DEPINNING OF A RIGID, OVERDAMPED CHARGE-DENSITY WAVE

PROBLEM

A charge-density wave (CDW) is a periodic modulation of electron density and lattice positions. Here it is pinned to the crystal, and an electric field along the chains tries to set it sliding. A model crystal stands in for NbSe₃. Its threshold field is given as E_T = 10 mV/cm. The other material parameters are assumed, so the results belong to the model:

• CDW wavelength λ = π/k_F = 1.4 nm (assumed), with k_F the Fermi wave number of a chain
• effective mass per condensed electron m* = 1000 mₑ (assumed), with mₑ the free-electron mass
• damping time τ = 20 ps (assumed)
• chains per unit cross-section n_⊥ = 1 nm⁻² (assumed)

Each chain has one spin-degenerate band filled from −k_F to k_F, and all electrons of this band take part in the CDW. The CDW is rigid: one phase φ describes the whole crystal. Thermal noise is left out, and the field is constant in time.

(a) Derive the equation of motion of φ in the overdamped limit, and find the pinning frequency ω_p and the crossover rate ω_co = ω_p²τ.
(b) Find the washboard frequency f, the number of wavelengths that pass a fixed point per unit time, at E = 12.5 mV/cm.
(c) Find the CDW current density at that field and the law by which the current starts at threshold.
(d) Find the static relative permittivity ε contributed by the pinned mode at small field.
(e) Find the field at which f = 5 × 10⁶ Hz.

Conventions: SI equations are used, e > 0 is the elementary charge, and E ≥ 0 is the magnitude of the field. The displacement u of the CDW is counted positive along the force on the electrons, which points against the field. The phase is φ = 2k_F u, so a shift by one wavelength λ advances φ by 2π. The current density j is that of the CDW and is counted positive along the field.

SOLUTION

Step 1. From forces to a phase equation

Let the pinning energy per condensed electron be

V(u) = (m*ω_p²/4k_F²) [1 − cos(2k_F u)].

It repeats when the CDW moves by one wavelength. For small u it becomes m*ω_p²u²/2, so ω_p is the angular frequency of small undamped oscillations.

STOP AND PREDICT: What is the largest restoring force that this energy can supply? Differentiate before reading on.

The pinning force is −dV/du = −(m*ω_p²/2k_F) sin(2k_F u). Its largest magnitude is m*ω_p²/2k_F. With the electric force eE and a friction force −(m*/τ) du/dt, Newton's second law reads

m* d²u/dt² = eE − (m*/τ) du/dt − (m*ω_p²/2k_F) sin(2k_F u).

Multiply by 2k_F/m* and use φ = 2k_F u:

d²φ/dt² + (1/τ) dφ/dt + ω_p² sin φ = 2k_F eE/m*.

The field that balances the largest pinning force is

E_T = m*ω_p²/(2k_F e).

The right-hand side is therefore ω_p² E/E_T. Dropping the second derivative and multiplying by τ gives the overdamped equation

dφ/dt = ω_co (E/E_T − sin φ), with ω_co = ω_p²τ.

Step 2. Numbers, and a check on the dropped term

The wavelength gives

2k_F = 2π/λ = 4.49 × 10⁹ m⁻¹.

The threshold field is 1.00 V/m. Solving its definition for the pinning frequency,

ω_p² = 2k_F eE_T/m*.

The units are m⁻¹ · C · (V/m)/kg = J/(m² kg) = s⁻², as they should be. The values are

ω_p = 8.88 × 10⁸ s⁻¹,
ω_co = ω_p²τ = 1.58 × 10⁷ s⁻¹.

STOP AND PREDICT: Which pure number decides whether inertia may be dropped?

Measure time by s = ω_co t and write r = E/E_T. The full equation becomes

(ω_pτ)² d²φ/ds² + dφ/ds + sin φ = r.

The number is (ω_pτ)² = 3.16 × 10⁻⁴. To see what it multiplies, take the overdamped solution, dφ/ds = r − sin φ, and differentiate once more:

d²φ/ds² = −cos φ · dφ/ds.

Since |cos φ| ≤ 1, the inertial term evaluated on this solution is at most (ω_pτ)² times the friction term. For the present parameters that is less than one part in a thousand. This completes part (a).

Step 3. Pinned or sliding?

STOP AND PREDICT: Set dφ/dt = 0. For which fields does a resting phase exist?

Rest requires sin φ = r, which has a solution when r ≤ 1. For r < 1 there are two solutions in each interval of length 2π. Call one of them φ₀ and add a small deviation δ. To first order,

dδ/dt = −ω_co cos φ₀ · δ.

The deviation decays if cos φ₀ > 0 and grows if cos φ₀ < 0. The stable state is thus φ₀ = arcsin r, taken between −π/2 and π/2, plus any multiple of 2π. As the field rises from zero, this φ₀ moves from 0 towards π/2, and the CDW shifts by up to a quarter of a wavelength.

For r > 1 the velocity obeys r − sin φ ≥ r − 1 > 0. No resting phase is left, and φ grows at every instant. The field 12.5 mV/cm gives r = 1.25, so the CDW slides.

Step 4. The washboard frequency

STOP AND PREDICT: The phase moves fastest at sin φ = −1 and slowest at sin φ = 1. Is the average of dφ/dt over time then equal to ω_co r, the value found by averaging sin φ evenly over φ?

It is not, because the phase spends more time where it moves slowly. The time for one full turn has to be summed:

T = ∫ dφ/(dφ/dt) = (1/ω_co) ∫ dφ/(r − sin φ), over one interval of length 2π.

Take the interval from −π to π and substitute x = tan(φ/2). Then dφ = 2dx/(1 + x²) and sin φ = 2x/(1 + x²), and x runs from −∞ to ∞:

∫ dφ/(r − sin φ) = ∫ 2dx/[r(1 + x²) − 2x].

Complete the square in the denominator:

r(1 + x²) − 2x = r[(x − 1/r)² + (r² − 1)/r²].

The standard integral ∫ dy/(y² + a²) = π/a over the whole line, with a = √(r² − 1)/r, gives

∫ dφ/(r − sin φ) = (2/r) · πr/√(r² − 1) = 2π/√(r² − 1).

Hence T = 2π/[ω_co√(r² − 1)]. One turn of φ carries one wavelength past a fixed point, so f = 1/T:

f = (ω_co/2π) √[(E/E_T)² − 1], for E > E_T.

At E = 12.5 mV/cm the square root is 0.750, and

f = (1.58 × 10⁷ s⁻¹/2π) × 0.750 = 1.88 × 10⁶ Hz.

The period is T = 531 ns. This answers part (b).

Step 5. What the motion looks like within one period

STOP AND PREDICT: What fraction of the period does the phase spend between 0 and π, where pinning opposes the motion? Choose a value above or below one half.

On this half of the turn x runs from 0 to ∞. The same integral gives

∫ dφ/(r − sin φ) from 0 to π = [2/√(r² − 1)] [π/2 + arcsin(1/r)].

Here arctan[1/√(r² − 1)] has been written as arcsin(1/r), which holds for r > 1. Division by the full-turn integral gives

fraction = 1/2 + (1/π) arcsin(1/r).

At the present field the fraction is 0.795. The ratio of the largest to the smallest velocity is (r + 1)/(r − 1) = 9.00. The sliding is therefore a sequence of slow climbs and quick slips, and the current oscillates at the frequency f.

As E approaches E_T from above, the fraction tends to 1. The slow passage near φ = π/2 then takes up the period, and this is why f goes to zero continuously at threshold.

Step 6. The current

First count the electrons. With two spin states, a chain holds

2 × (2k_F)/(2π) = 2k_F/π = 2/λ

electrons per unit length.

STOP AND PREDICT: How much charge does one chain transport when the CDW advances by one wavelength?

One wavelength contains two electrons, so the charge is 2e. This happens f times per second on each of n_⊥ chains per unit area. The time-averaged current density is

j = 2e n_⊥ f.

The same result follows from j = n e ⟨du/dt⟩. The condensed density is n = 2n_⊥/λ = 1.43 × 10²⁷ m⁻³, and the mean velocity is ⟨du/dt⟩ = λf = 2.64 mm/s. The wavelength cancels in the product.

At E = 12.5 mV/cm,

j = 2 × (1.60 × 10⁻¹⁹ C) × (1.00 × 10¹⁸ m⁻²) × (1.88 × 10⁶ s⁻¹) = 6.04 × 10⁵ A/m²,

which is 60.4 A/cm².

Step 7. How the current starts

STOP AND PREDICT: Just above threshold, does doubling the excess field E − E_T double the current?

Factor the root:

√(r² − 1) = √(r − 1) · √(r + 1).

At threshold the second factor tends to √2, while the first carries the whole change. Therefore, as E approaches E_T from above,

j → (e n_⊥ω_co/π) √[2(E − E_T)/E_T].

The current starts as (E − E_T)^(1/2). Doubling a small excess field multiplies the current by √2. The slope dj/dE is proportional to r/√(r² − 1), so it grows without bound as threshold is approached from above.

The full formula exceeds this starting law by the factor √[(r + 1)/2]. For three fields:

E = 10.1 mV/cm: f = 3.56 × 10⁵ Hz; starting law 3.55 × 10⁵ Hz; ratio 1.002
E = 12.5 mV/cm: f = 1.88 × 10⁶ Hz; starting law 1.78 × 10⁶ Hz; ratio 1.061
E = 20 mV/cm: f = 4.35 × 10⁶ Hz; starting law 3.55 × 10⁶ Hz; ratio 1.225

Because j = 2e n_⊥f, the same ratios apply to the current. This completes part (c).

Close to threshold the full current follows the starting law, a straight line of slope 1/2 on logarithmic axes, and it climbs above this line as the excess field becomes comparable with E_T. Plotted is the time-averaged current density j against E − E_T, with E_T = 10 mV/cm, λ = 1.4 nm, m* = 1000 mₑ, τ = 20 ps and n_⊥ = 1 nm⁻² held fixed.

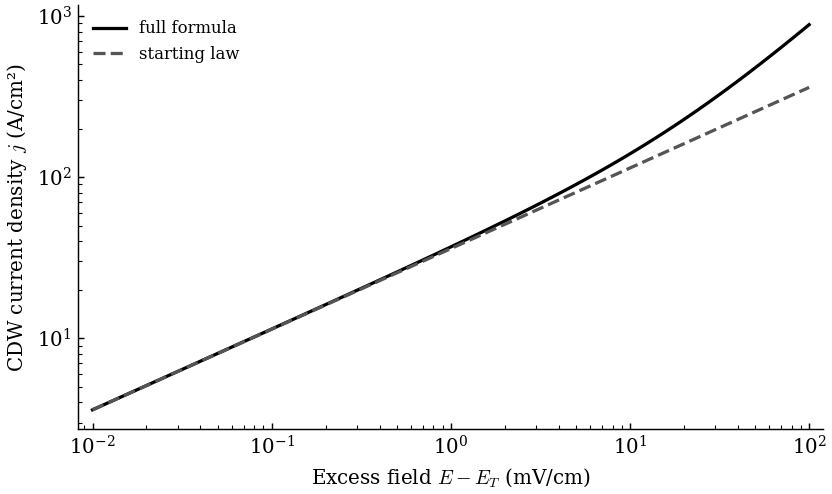

Step 8. The permittivity of the pinned mode

Now return to fields below threshold. The CDW rests, but it has been displaced, and displaced charge means polarization.

STOP AND PREDICT: Will a weakly pinned CDW, with a small E_T, have a small or a large permittivity?

The electrons carry charge −e and move against the field. Both signs cancel, and the polarization along the field is

P = n e u = (2k_F n_⊥/π) · e · φ/(2k_F) = e n_⊥φ/π.

At rest φ = arcsin(E/E_T), which becomes E/E_T for small fields. Define the contribution of the pinned mode to the static relative permittivity by ε = (1/ε₀) dP/dE at E = 0. Then

ε₀ ε E_T = e n_⊥/π.

The background permittivity of the crystal would be added to ε and is not part of this relation. For a given chain density, ε is inversely proportional to E_T: weak pinning gives a large permittivity. Mass, damping time and wavelength have all dropped out.

The right-hand side is e n_⊥/π = 0.0510 C/m². Division by ε₀E_T, whose units are (F/m)(V/m) = C/m², leaves a pure number:

ε = 5.76 × 10⁹.

This answers part (d).

Step 9. A check that joins the two regimes

STOP AND PREDICT: The permittivity belongs to the resting CDW and the current to the sliding one. Can one be used to test the other?

For r → ∞, √(r² − 1)/r tends to 1. The ratio j/E then tends to the conductivity

σ_∞ = e n_⊥ω_co/(πE_T).

By the result of Step 8 this equals ε₀εω_co. Inserting ω_co = 2k_F eE_Tτ/m* turns the same expression into

σ_∞ = n e²τ/m*,

the Drude conductivity of n electrons per volume with mass m* and damping time τ. Pinning has disappeared from it. The two routes give

ε₀εω_co = 8.05 × 10⁵ S/m,
n e²τ/m* = 8.05 × 10⁵ S/m.

Step 10. From a frequency back to a field

STOP AND PREDICT: Solve the washboard formula for E before looking at the next line.

Squaring 2πf/ω_co = √[(E/E_T)² − 1] and keeping the positive root gives

E = E_T √[1 + (2πf/ω_co)²].

For f = 5 × 10⁶ Hz the ratio 2πf/ω_co is 1.99, and

E = 10 mV/cm × √[1 + (1.99)²] = 22.3 mV/cm.

This answers part (e).

ANSWERS FOR THE MODEL CRYSTAL

(a) dφ/dt = ω_co(E/E_T − sin φ), with ω_p = 8.88 × 10⁸ s⁻¹ and ω_co = 1.58 × 10⁷ s⁻¹
(b) f = 1.88 × 10⁶ Hz at 12.5 mV/cm
(c) j = 60.4 A/cm² at 12.5 mV/cm; the current starts as (E − E_T)^(1/2)
(d) ε = 5.76 × 10⁹, from ε₀εE_T = e n_⊥/π
(e) E = 22.3 mV/cm for f = 5 × 10⁶ Hz

These results rest on a rigid phase, a sinusoidal pinning force, overdamped motion, a constant field, no thermal noise and full participation of the band electrons in the CDW.